# Underscreened Kondo conductance of a spin-$S$ dot

A lateral GaAs quantum dot with spin $S$ is modelled by two identical half-chains, left and right, that meet only through the dot. One screening channel leaves a spin $S'=S-\tfrac12$. For zero field and $T\ll T_{K1}$, and for $T\ll T_B\ll T_{K1}$, respectively, the conductance is, to leading logarithmic order,

$$G(T)=G_0\left[1-\frac{\pi^2(S^2-\frac14)}{4\ln^2(T_{K1}/T)}\right],\qquad G(B)=G_0\left[1-\left(\frac{\pi S'}{2\ln(T_{K1}/T_B)}\right)^2\right].$$

Here $G_0=2e^2/h$, and $T_B$ is the Zeeman energy of the dot spin divided by $k_B$.

## Model

Each chain has sites $n=1,2,\dots$, hopping $-t$ and energy $E=-2t\cos k$. The Fermi level is at $E=0$, so $k=\pi/2$. Sums and differences of left and right orbitals form an even and an odd chain, with waves $\sin(kn+\delta_{e,o})$. The transmission is

$$\mathcal T=\left|\tfrac12\left(e^{2i\delta_e}-e^{2i\delta_o}\right)\right|^2=\sin^2(\delta_e-\delta_o).$$

The dot couples to the even end orbital by $J\,\mathbf S\cdot\mathbf s_1$, with $J\gg t>0$. One electron is locked there in a state of spin $S'$ and energy $-J(S+1)/2$. The free even chain then starts at $n=2$, so $\delta_e=-k$. With $\delta_o=0$, this gives $\mathcal T=\sin^2k=1$ at the Fermi level.

## Why the residual coupling is ferromagnetic

Let one electron sit on even site 2. A virtual hop between sites 1 and 2 puts both electrons into a singlet on one site, leaving total spin $S=S'+\tfrac12$. Hence the parallel state alone is lowered. Its singlet weight is $S/(2S+1)$, each of the two hops has squared amplitude $2t^2$ for a singlet, and the energy denominator is $J(S+1)/2$. Matching the splitting to $J'\,\mathbf S'\cdot\mathbf s_2$ gives

$$J'=-\frac{8t^2}{(2S+1)(S+1)J}<0 .$$

An empty or doubly filled site 2 is lowered by $2t^2/[(S+1)J]$. This equals the spin-averaged shift of the singly filled site, so no potential scattering arises at this order.

## Closed-form solution

Now let one electron at $E=0$ scatter from the residual spin. The operator $2\mathbf S'\cdot\mathbf s_2$ has eigenvalue $\lambda=S'$ for total spin $S'+\tfrac12$ and $\lambda=-(S'+1)$ for $S'-\tfrac12$. Each acts as a site energy $v=J'\lambda/2$, and the wave equation gives $\tan\delta_e=t/v$.

The end-site density of states per spin is $\rho=1/(\pi t)$. With $g=\rho J'$,

$$\mathcal T_\lambda=\frac{1}{1+(\pi g\lambda/2)^2}.$$

For randomly oriented spins, the multiplicities of the two total spins give

$$\frac{G}{G_0}=\frac{S'+1}{2S'+1}\,\frac1{1+(\pi gS'/2)^2}+\frac{S'}{2S'+1}\,\frac1{1+(\pi g(S'+1)/2)^2}.$$

Its expansion is $1-(\pi g/2)^2S'(S'+1)+O(g^4)$, where $S'(S'+1)=S^2-\tfrac14$.

A field pins $S'_z=S'$ and suppresses spin flips. Neglecting Zeeman splitting in the chains, both electron spins have $|\lambda|=S'$, so $G/G_0=1/[1+(\pi gS'/2)^2]$.

## Adding the Fermi sea

The one-electron model has a constant $g$. The logarithm comes from lowering the band cutoff $D$ by $\delta D$. At second order, particle and hole processes combine to

$$-\rho J'^2\frac{\delta D}{D}\sum_{ab}S'^aS'^b[s^a,s^b]=+\rho J'^2\frac{\delta D}{D}\,\mathbf S'\cdot\mathbf s .$$

Thus $dg/d\ln D=-g^2$. The ferromagnetic solution is $g=-1/\ln(T_{K1}/D)$, with $D$ in kelvin; its integration constant defines $T_{K1}$ here. Stopping at $D=T$ or $D=T_B$ and keeping order $g^2$ gives the two general formulas.

## Numbers for $S=1$

Assume $T_{K1}=$ 3 K and switch off the odd exchange. The first column is $T$ for the random spin and $T_B$ for the pinned spin. Conductances are in units of $G_0$.

| $T$ or $T_B$ (K) | $g$ | random, closed form | $G(T)$ | pinned, closed form | $G(B)$ |
|---|---|---|---|---|---|
| 0.3 | −0.434 | 0.794 | 0.651 | 0.896 | 0.884 |
| 0.03 | −0.217 | 0.927 | 0.913 | 0.972 | 0.971 |
| 0.003 | −0.145 | 0.964 | 0.961 | 0.987 | 0.987 |

Down the table, each closed form and its general formula approach each other, because they differ at order $g^4$.

Keeping only order $g^2$ turns each closed form into its general formula, and the figure shows both against $T$ for the random spin and against $T_B$ for the pinned spin, with $S=1$ and $T_{K1}=$ 3 K. Each general formula lies below its closed form, and the gap widens towards $T_{K1}$, much more for the random spin than for the pinned one.

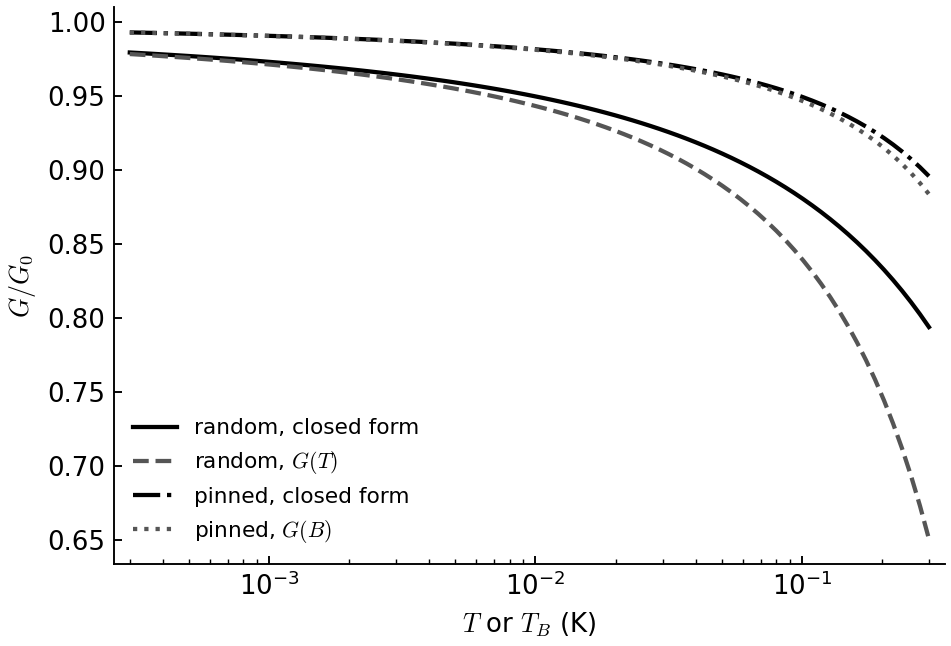

## The second channel

Switch on an antiferromagnetic odd exchange with an assumed $T_{K2}=$ 0.1 K. For $T_{K2}\ll T\ll T_{K1}$, the same scaling gives $g_o=1/\ln(T/T_{K2})$. The phase shifts from $g$ and $g_o$ add in $\delta_e-\delta_o$, so for $S=1$

$$\frac{G}{G_0}=1-\frac{3\pi^2}{16}\left[\frac1{\ln(T_{K1}/T)}+\frac1{\ln(T/T_{K2})}\right]^2 .$$

The correction is smallest at $T=\sqrt{T_{K1}T_{K2}}$, where it equals $3\pi^2/\ln^2(T_{K1}/T_{K2})=$ 2.56. This exceeds 1, so the truncated series gives a negative conductance throughout $T_{K2}<T<T_{K1}$ and cannot describe this dot there. A correction below 1 requires $T_{K1}/T_{K2}>e^{\pi\sqrt3}=$ 231. The table therefore describes the first stage alone.

For $T\ll T_{K2}$, take the strong-coupling limit of both exchanges. The even and odd end orbitals each hold one electron, and together they bind the spin 1 into a singlet. Both free chains start at $n=2$, so $\delta_e=\delta_o=-k$ and

$$G=G_0\sin^2(\delta_e-\delta_o)\to0 .$$

The first stage opens the dot; the second closes it.